# Why does the flux through a transition state equal the action of a periodic orbit?

**Question.** I describe H$_2$ dissociation on Cu(111) with two coordinates, the bond length $r$ and the height $Z$ of the molecule. Between reactants and products at energy $E$ lies a periodic orbit. How does Stokes' theorem turn the one-way flux into $S(E)=\oint p\,dq$ over this orbit? How do $N(E)=S/h$, $dS/dE=T(E)$ and the harmonic limit $S=2\pi(E-E_0)/\omega$ follow, and what do they give for a concrete barrier?

---

**Answer.** The periodic orbit is the edge of the forward half of the dividing surface. The flux is the integral of a two-form over that half, and the two-form is the differential of $p\cdot dq$, so the flux is an integral over the edge.

## Premises and conventions

The motion is classical. In mass-weighted coordinates $q=(q_1,q_2)$,

$$H=\tfrac12|p|^2+V(q),\qquad \dot q=p .$$

At energy $E$ I assume a periodic orbit $\gamma$ that runs back and forth along a smooth curve $C$ in the $q$ plane. The curve does not cross itself, its two ends lie on $V=E$, and $V<E$ between them. It separates reactants from products within the region $V\le E$.

Let $\ell$ be the arc length along $C$, with unit tangent $t(\ell)$ and unit normal $n(\ell)$ pointing to the products. Write $p_\ell=p\cdot t$ and $p_n=p\cdot n$. The two-form is $\Omega=\sum_i dp_i\wedge dq_i$.

## Step 1: the dividing surface and its edge

The dividing surface consists of all phase points with $q$ on $C$ and $H=E$. They satisfy

$$p_\ell^2+p_n^2=P(\ell)^2,\qquad P(\ell)=\sqrt{2\,[E-V(\ell)]} .$$

Each interior point of $C$ thus carries a circle of momenta. The circles shrink to points at the two ends, where $P=0$, so the surface is a two-sphere. Its forward half has $p_n>0$, its backward half $p_n<0$.

The halves meet where $p_n=0$, that is, where $p_\ell=\pm P(\ell)$. The orbit $\gamma$ moves tangentially to $C$ with energy $E$ and passes each interior point once in either direction. It therefore occupies exactly these phase points: $\gamma$ is the common edge.

## Step 2: the flux is an area

Take the density $\delta(E-H)$ in phase space. Near $C$ put $q=c(\ell)+s\,n(\ell)$, where $c(\ell)$ is the point of $C$ at arc length $\ell$ and $s$ is the signed distance. On $C$ the area element is $d\ell\,ds$ and $\dot s=p_n$. The one-way flux is then

$$\phi(E)=\int_C d\ell\int dp_\ell\int_0^\infty dp_n\,p_n\,
\delta\!\left(E-V-\tfrac12p_\ell^2-\tfrac12p_n^2\right).$$

With $e=\tfrac12p_n^2$ we have $p_n\,dp_n=de$. The inner integral is 1 for $|p_\ell|<P(\ell)$ and 0 for $|p_\ell|>P(\ell)$. Hence

$$\phi(E)=\int_C d\ell\int_{-P(\ell)}^{P(\ell)}dp_\ell .$$

This is the area of the forward half projected onto the $(\ell,p_\ell)$ plane.

## Step 3: the area is the integral of $\Omega$

On the dividing surface $dq_i=t_i\,d\ell$, so $\Omega=(t\cdot dp)\wedge d\ell$. Differentiating $p_\ell=p\cdot t$ gives

$$dp_\ell=t\cdot dp+\left(p\cdot\frac{dt}{d\ell}\right)d\ell .$$

The last term drops out of the wedge product because $d\ell\wedge d\ell=0$. Thus $\Omega=dp_\ell\wedge d\ell$ on the surface, even when $C$ is curved. With the orientation in which $dp_\ell\wedge d\ell$ is positive,

$$\phi(E)=\int_{\text{forward half}}\Omega .$$

## Step 4: Stokes' theorem

Since $\Omega=d\left(\sum_i p_i\,dq_i\right)$, Stokes' theorem gives

$$\boxed{\;\phi(E)=\oint_\gamma p\cdot dq=S(E)=2\int_C P(\ell)\,d\ell\;}$$

The sign follows from the direction of travel. The chosen orientation runs the edge toward larger $\ell$ where $p_\ell>0$ and back where $p_\ell<0$, which is how $\gamma$ moves in time. Both passages contribute positively.

Over the whole sphere, oriented as one closed surface, the integral of $\Omega$ vanishes because a closed surface has no edge. The forward and backward fluxes cancel, which is why one half must be taken.

## Step 5: from flux to $N(E)$

For two degrees of freedom, count one state per phase-space volume $h^2$. The number of forward crossings per unit time and unit energy is then $\phi/h^2$. Define the classical cumulative number $N(E)$ by setting this rate equal to $N/h$. Then

$$N(E)=\frac{\phi(E)}{h}=\frac{S(E)}{h}.$$

This $N$ counts crossings. It counts reactive trajectories if none of them recrosses the surface.

## Step 6: the derivative is the period

Let the orbits form a smooth family in $E$, and use $\tau=t/T(E)$, now with $t$ as time, so that every orbit has $0\le\tau\le1$. A prime denotes $d/d\tau$. Then

$$\frac{dS}{dE}=\int_0^1\left(\partial_Ep\cdot q'+p\cdot\partial_Eq'\right)d\tau
=\int_0^1\left(\partial_Ep\cdot q'-p'\cdot\partial_Eq\right)d\tau .$$

The second form comes from integration by parts; the boundary term cancels by periodicity. Hamilton's equations read $q'=T\,\partial H/\partial p$ and $p'=-T\,\partial H/\partial q$. Therefore

$$\frac{dS}{dE}=T\int_0^1\left(\frac{\partial H}{\partial p}\cdot\partial_Ep+\frac{\partial H}{\partial q}\cdot\partial_Eq\right)d\tau
=T\int_0^1\frac{dH}{dE}\,d\tau=T(E),$$

because $H=E$ on each orbit.

## Step 7: the harmonic limit

Let $V$ be analytic near a saddle of energy $E_0$, with linearised exponents $\pm\lambda$ and $\pm i\omega$, where $\lambda,\omega>0$. The ratio $\lambda/(i\omega)$ is not an integer, so Lyapunov's centre theorem applies. It supplies a family of periodic orbits that shrinks onto the saddle, with $T\to2\pi/\omega$. Let $\gamma$ belong to this family.

Since $S=\int_0^T|p|^2dt$, with $T$ bounded and $p\to0$, the action vanishes at $E_0$. Integrating $dS/dE=T$ gives

$$S(E)=\frac{2\pi(E-E_0)}{\omega}+o(E-E_0).$$

For an exactly quadratic saddle $T=2\pi/\omega$ at every $E>E_0$, and the remainder is zero.

## Illustration: H$_2$ over a rigid Cu(111) model surface

Hold the surface atoms fixed, the molecular axis parallel to the surface and the molecular centre above one site. With hydrogen mass $m=$ 1.008 amu, the masses for $r$ and $Z$ are $\mu=m/2$ and $M=2m$. Let the saddle lie at $(r_0,Z_0)$ and define

$$x=\sqrt\mu\,(r-r_0),\qquad y=\sqrt M\,(Z-Z_0),$$
$$s=x\cos\theta-y\sin\theta,\qquad u=x\sin\theta+y\cos\theta .$$

Increasing $s$ means a longer bond and a lower molecule. The scaling and rotation are canonical, so $p_r\,dr+p_Z\,dZ=p_s\,ds+p_u\,du$. Take the model potential

$$V=E_0+D\left(1-e^{-au}\right)^2-\tfrac12K(u)\,s^2,\qquad K(u)>0,$$

with smooth $K$. The force along $s$ is $K(u)s$. A trajectory starting with $s=p_s=0$ keeps both at zero, so for $0<E-E_0<D$ the periodic orbit lies on the line $s=0$. A trajectory that crosses this line with $\dot s>0$ has $\ddot s>0$ afterwards and cannot return. In this model there is no recrossing.

Put $\varepsilon=E-E_0$ and $g=\sqrt{\varepsilon/D}$. The curvature at $u=0$ gives $\omega=a\sqrt{2D}$. Substituting $1-e^{-au}=g\sin\varphi$,

$$S=2\int\sqrt{2\left[\varepsilon-D(1-e^{-au})^2\right]}\,du
=\frac{2g\sqrt{2\varepsilon}}{a}\int_{-\pi/2}^{\pi/2}\frac{\cos^2\varphi}{1-g\sin\varphi}\,d\varphi .$$

Averaging the integrand over $\varphi$ and $-\varphi$ replaces the denominator by $1-g^2\sin^2\varphi$. Next use

$$\frac{\cos^2\varphi}{1-g^2\sin^2\varphi}=\frac1{g^2}\left[1-\frac{1-g^2}{1-g^2\sin^2\varphi}\right].$$

The substitution $z=\tan\varphi$ gives $\int_{-\pi/2}^{\pi/2}d\varphi/(1-g^2\sin^2\varphi)=\pi/\sqrt{1-g^2}$. The angular integral is therefore $\pi(1-\sqrt{1-g^2})/g^2$, and

$$S=\frac{4\pi D}{\omega}\left(1-\sqrt{1-\frac{\varepsilon}{D}}\right),\qquad
T=\frac{dS}{dE}=\frac{2\pi}{\omega\sqrt{1-\varepsilon/D}} .$$

Take $E=$ 1.2 eV, measured from the potential minimum of the distant molecule. The assumed parameters are $E_0=$ 0.6 eV, $\hbar\omega=$ 0.25 eV, $D=$ 2.0 eV and $\sin^2\theta=$ 0.25. Then $\varepsilon=$ 0.600 eV, and

| Quantity | Model value |
|---|---|
| Action $S$ | 1.73 × 10⁻³³ J s |
| Classical number $N=S/h$ | 2.61 |
| Harmonic number $\varepsilon/(\hbar\omega)$ | 2.40 |
| Period $T$ | 19.8 fs |
| Harmonic period $2\pi/\omega$ | 16.5 fs |

The turning points are $u_\pm=-\ln(1\mp g)/a$. Projecting their separation onto the original coordinates gives the extent of the orbit:

$$\Delta r=\frac{\sin\theta}{a\sqrt\mu}\ln\frac{1+g}{1-g},\qquad
\Delta Z=\frac{\cos\theta}{a\sqrt M}\ln\frac{1+g}{1-g}.$$

The bond length spans 0.448 Å and the height 0.388 Å, both increasing together. This one orbit fixes the forward flux: its action divided by $h$ is $N=$ 2.61. The count exceeds the harmonic one by the factor $2/(1+\sqrt{1-\varepsilon/D})=$ 1.09, because the Morse term lengthens the period at every energy between $E_0$ and $E$.

The two curves leave the origin with the same slope, and the Morse curve then bends upward away from the harmonic line. They show the classical number $N=S/h$ and its harmonic limit against $\varepsilon$, with $\hbar\omega=$ 0.25 eV and $D=$ 2.0 eV held fixed. At the marked energy of the example, $\varepsilon=$ 0.600 eV, the gap is still small compared with the one near $\varepsilon=D$.

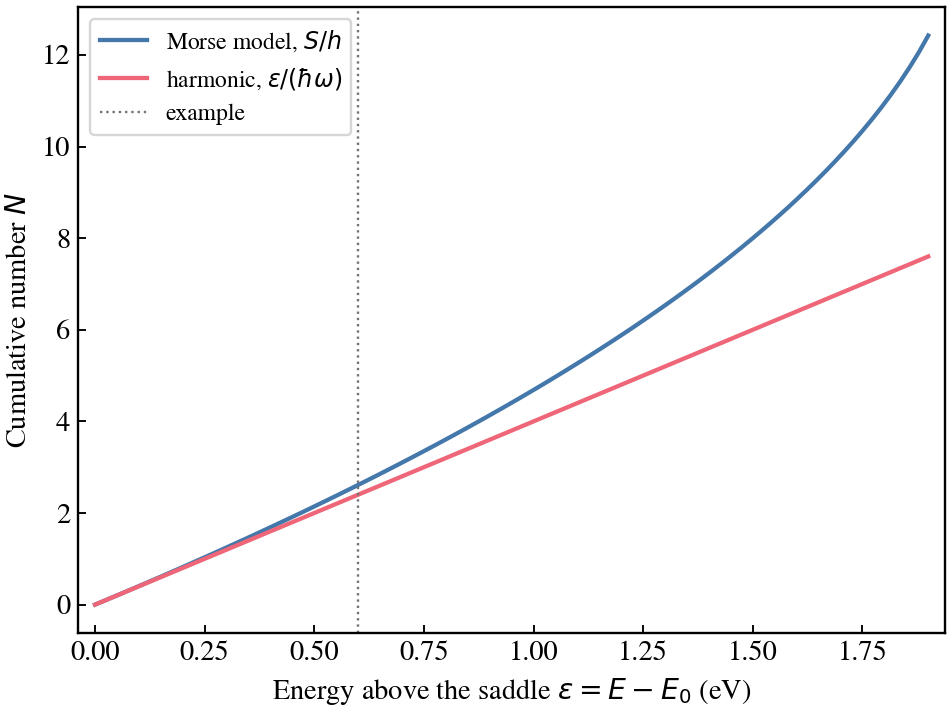

